Dark pitch of a fin grating: a two-order model

Student: My fin grating has a pitch of 30 nm, and I light it at 193 nm from 65° off the normal. The collector looks straight down with numerical aperture 0.6. Why should a perfectly regular pattern send nothing into it?

Lecturer: Fix the conventions first. The fins run along y and repeat along x with pitch p. The plane of incidence is xz, and the medium above the fins is vacuum. Write k = 2π/λ and s = sin θ_i. Label each plane wave by u, its x-component of wavevector divided by k. The incident wave has u = s, and the collector accepts upward waves with |u| ≤ NA. We take NA < s < 1. The claim is:

no propagating order enters the collector if p < λ/(s + NA).

For your numbers s = 0.906, and the right-hand side is 128 nm.

Student: That is a rule. Can I see it come out of a calculation with actual amplitudes?

Lecturer: Yes, and two diffraction orders suffice. One would not do: the specular order has u = s > NA, so it misses the collector at every pitch. We need a second order that can enter or miss.

Student: Which values of u are allowed?

Lecturer: Shift the incident wave by one pitch and it gains the factor exp(iksp). The grating is unchanged by that shift and responds linearly, so the total field gains the same factor. Hence the field divided by exp(iksx) is periodic in x, and its Fourier series gives

u_m = s + mλ/p, with m any integer.

This is Floquet's theorem. None of these waves has a wavevector component along y, so they lie on one diameter of the round pupil. We keep m = 0 and m = −1.

Student: And what stands in for the fins?

Lecturer: A model system: a lossless, polarizable sheet at z = 0, with vacuum on both sides and the electric field E along y. The time factor is exp(−iωt). If χ(x) is the susceptibility and t the small thickness that the sheet replaces, define g(x) = kχ(x)t/2. The polarization current makes the slope of E jump across the sheet:

∂E/∂z (above) − ∂E/∂z (below) = −2k g(x) E,

while E itself is continuous. Take

g(x) = a + 2b cos(2πx/p),

with assumed values a = 0.2 and b = 0.1. Since a = 2b, the sheet response peaks at the fins and vanishes midway between them.

Student: A cosine also couples order −1 to order −2, and order 0 to order +1. Where did those go?

Lecturer: They are removed by definition of the model. Its sheet current is projected onto the two orders we keep. The constant part a couples each order to itself, and the cosine couples one to the other with strength b. The projected sheet is still unchanged by a shift of one pitch, so the argument for u_m still applies.

Student: Then write the equations.

Lecturer: Let the incident amplitude be 1. Let T_0 and T_−1 be the total amplitudes at the sheet, and set

q_0 = √(1 − s²), q_1 = √(1 − u_−1²).

If |u_−1| > 1, take q_1 = iκ with κ = √(u_−1² − 1), so that the wave decays away from the sheet. Above the sheet the upward waves vary as exp(ikqz), and below it the downward waves vary as exp(−ikqz). Continuity gives the upward amplitudes R_0 = T_0 − 1 and R_−1 = T_−1.

The slope jump of each order is 2ikq times its upward amplitude. Setting this equal to −2k times the projected gE gives

q_0(T_0 − 1) = i(aT_0 + bT_−1),
q_1T_−1 = i(bT_0 + aT_−1).

The second equation gives T_−1 = ibT_0/(q_1 − ia) where q_1 ≠ ia. Put that into the first, or invert the two-by-two system directly:

D = (q_0 − ia)(q_1 − ia) + b²,
T_0 = q_0(q_1 − ia)/D,
T_−1 = ibq_0/D.

The last three lines also hold at q_1 = ia, where D = b².

Student: Could D vanish and spoil the solution?

Lecturer: Not for positive a and b. If q_1 is real, the imaginary part of D is −a(q_0 + q_1), which is negative. If q_1 = iκ, the imaginary part is q_0(κ − a). It vanishes at κ = a, and there D = b² > 0.

Student: Fine, I have amplitudes. The collector measures power.

Lecturer: The power that an order carries away from the sheet, per unit area, is proportional to Re(q) times its squared amplitude. Divide by the incident value, proportional to q_0. When order −1 propagates, the upward fraction it carries is

P = q_1|T_−1|²/q_0
= b²q_0q_1 / [(q_0q_1 − a² + b²)² + a²(q_0 + q_1)²].

When order −1 is evanescent, Re(q_1) = 0 and it carries no power away.

Student: Does the bookkeeping close? Some light must also go down.

Lecturer: The downward wave of order −1 has the same amplitude as the upward one. Adding all four outgoing waves gives

q_0(|T_0 − 1|² + |T_0|²) + 2q_1|T_−1|² = q_0

for real q_1. The sheet absorbs nothing.

Student: Now where does the pitch limit appear?

Lecturer: The collector receives P if −NA ≤ s − λ/p ≤ NA, and zero otherwise. Rearranged, the model is bright exactly for

λ/(s + NA) ≤ p ≤ λ/(s − NA).

Inside that interval |u_−1| ≤ NA < 1, so q_1 > 0 and P > 0. The lower end is the claimed limit. The strengths a and b set how bright the collector is, but neither moves the edge.

Student: Give me numbers on both sides of the edge.

Lecturer: Keep a, b, the wavelength and the angle fixed, and change the pitch.

Pitch 30 nm: u_−1 = −5.53. The order is evanescent. Its amplitude at the sheet is 0.0172, and it falls by a factor e over 5.65 nm of height. Collected fraction: zero.

Pitch 120 nm: u_−1 = −0.702. The order propagates and carries 2.41 % of the incident power upward, but it passes outside the pupil. Collected fraction: zero.

Pitch 140 nm: u_−1 = −0.472. The order lies inside the pupil. Collected fraction: 2.01 %.

Student: So the middle case is dark although a diffracted beam exists. I would have put the limit where the beam appears.

Lecturer: That is a different pitch. Order −1 starts to propagate at u_−1 = −1, which means p = λ/(1 + s) = 101 nm. It reaches the pupil edge at u_−1 = −NA, which means p = 128 nm. Between those pitches the light leaves the grating and misses the lens.

Student: Let me attack the evanescent case. Suppose the sheet resonates and the near field becomes large. Surely some of it leaks into the collector?

Lecturer: The model contains such a resonance. Set κ = a, so q_1 = ia and D = b². Then

T_0 = 0, R_0 = −1, T_−1 = iq_0/b.

This occurs at p = λ/(s + √(1 + a²)) = 100 nm. The evanescent amplitude at the sheet is 4.23 times the incident amplitude. Yet all the incident power leaves in the specular order, which misses the pupil. A large near field changes the amplitude of an order, not its u.

Student: All right, the two-order model obeys the rule. A real pattern has every order. Why should the others behave?

Lecturer: Compare the model with the general statement order by order. For m ≥ 0 we have u_m ≥ s > NA, so none of these enters. If p < λ/(s + NA), then λ/p > s + NA, and

u_−1 = s − λ/p < −NA.

Each further negative order lies lower still, because every step subtracts λ/p. So every order lies outside the pupil. The proof used an infinite periodic structure, a linear response and one incident plane wave in the plane perpendicular to the fins. It did not use the fin shape, the depth, the polarization or the layers underneath, provided they keep the same period.

At which pitch does the first order enter the pupil? The plot follows u_m for orders 0, −1 and −2 as the pitch changes, with the wavelength fixed at 193 nm, the incidence at 65° and the aperture at NA = 0.6. Order −1 crosses the lower pupil edge at p = 128 nm; at smaller pitches in the plot, the specular order lies above the pupil and both negative orders lie below it.

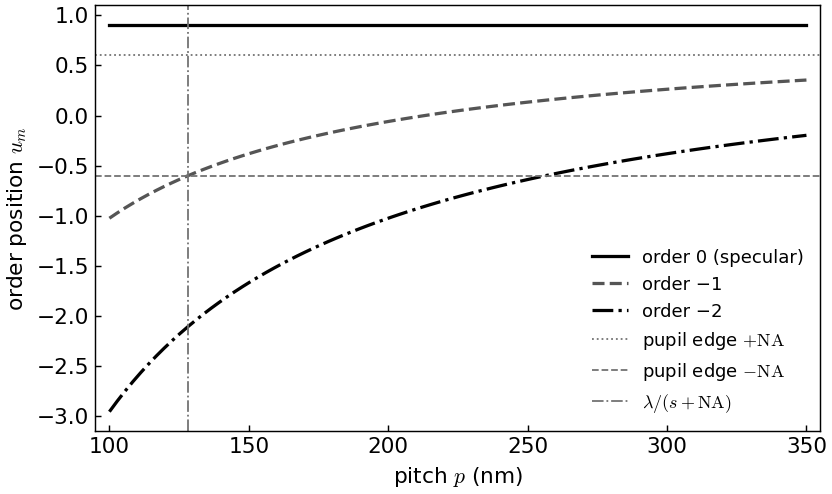

Student: Then the restored orders change nothing at all?

Lecturer: Below the limit the collector still receives nothing. Above it the restored orders can enter the pupil. Order −n, with n = 1, 2, 3 and so on, lies in the pupil for

nλ/(s + NA) ≤ p ≤ nλ/(s − NA).

The model has the first of these bands and goes dark again above λ/(s − NA) = 630 nm. In a grating with all orders, order −2 is already inside the pupil from p = 256 nm. It may carry light there, if its amplitude is not zero.

Student: So is a pitch above λ/(s + NA) bright for a general grating?

Lecturer: It need not be. The rule says "if", and the converse fails in two ways. An order inside the pupil may have zero amplitude. There may also be a gap between the first two bands. The gap exists when

λ/(s − NA) < 2λ/(s + NA), that is, s > 3NA.

Reduce the aperture to 0.2 at the same incidence. The first band now starts at 174 nm, but there is a dark gap from 273 nm to 349 nm. A pitch of 300 nm falls in it: order −1 has u = 0.263 and order −2 has u = −0.380. One passes on each side of the pupil.

Student: Back to my fins. Suppose they are not identical, but repeat in groups. Is p still the distance between neighbours?

Lecturer: No, p must be the distance after which the whole pattern repeats. If N fins form the repeating group, replace p by Np. At 30 nm per fin, groups of up to 4 fins still satisfy the rule. A group of 5 has a period of 150 nm, and its order −1 falls inside the pupil. Whether that order carries light depends on how the fins differ.

Student: Could I lose the darkness of identical fins by choosing another angle or a larger aperture?

Lecturer: Not within the premise NA < s < 1. Then s + NA < 2, so λ/(s + NA) > λ/2. Every pitch up to λ/2, here 96.5 nm, is dark for every such choice. Your pitch of 30 nm is below that.

Student: One last objection. If fins this fine are dark, a missing fin should be dark too. It is narrower than the pitch.

Lecturer: A single missing fin does not repeat, so it is not restricted to the values u_m. Work to first order in g, where the field driving the sheet is the incident wave. Model the missing fin as a strip of width w along y in which g is lowered by a constant h. The source of an upward wave with label u is then

−h ∫ exp[ik(s − u)x] dx over |x| < w/2
= −hw sin(α)/α, with α = π(s − u)w/λ.

In the pupil u runs from −NA to NA, so s − u runs from s − NA to s + NA. Hence α is positive throughout. It stays below π, the first zero of the sine, if

w < λ/(s + NA).

Student: That is the same length again.

Lecturer: Yes, with the opposite consequence. A periodic pattern with pitch below this length puts no order into the pupil. A single strip narrower than this length sends light to every point on the pupil diameter. For w = 15 nm, the factor sin(α)/α at the far edge u = −NA is 0.978, so the strip source there is close to its full value hw. To first order in g, the missing fin appears against a dark background.

Student: So I can state it this way: the pitch sets the spacing λ/p between orders, and a spacing larger than s + NA carries order −1 from the specular position right across the pupil.

Lecturer: That is the whole result. The specular order lies beyond one edge of the pupil, order −1 lies beyond the other, and no order lies between them. For your grating the spacing is 6.43, while the distance to be crossed is 1.51.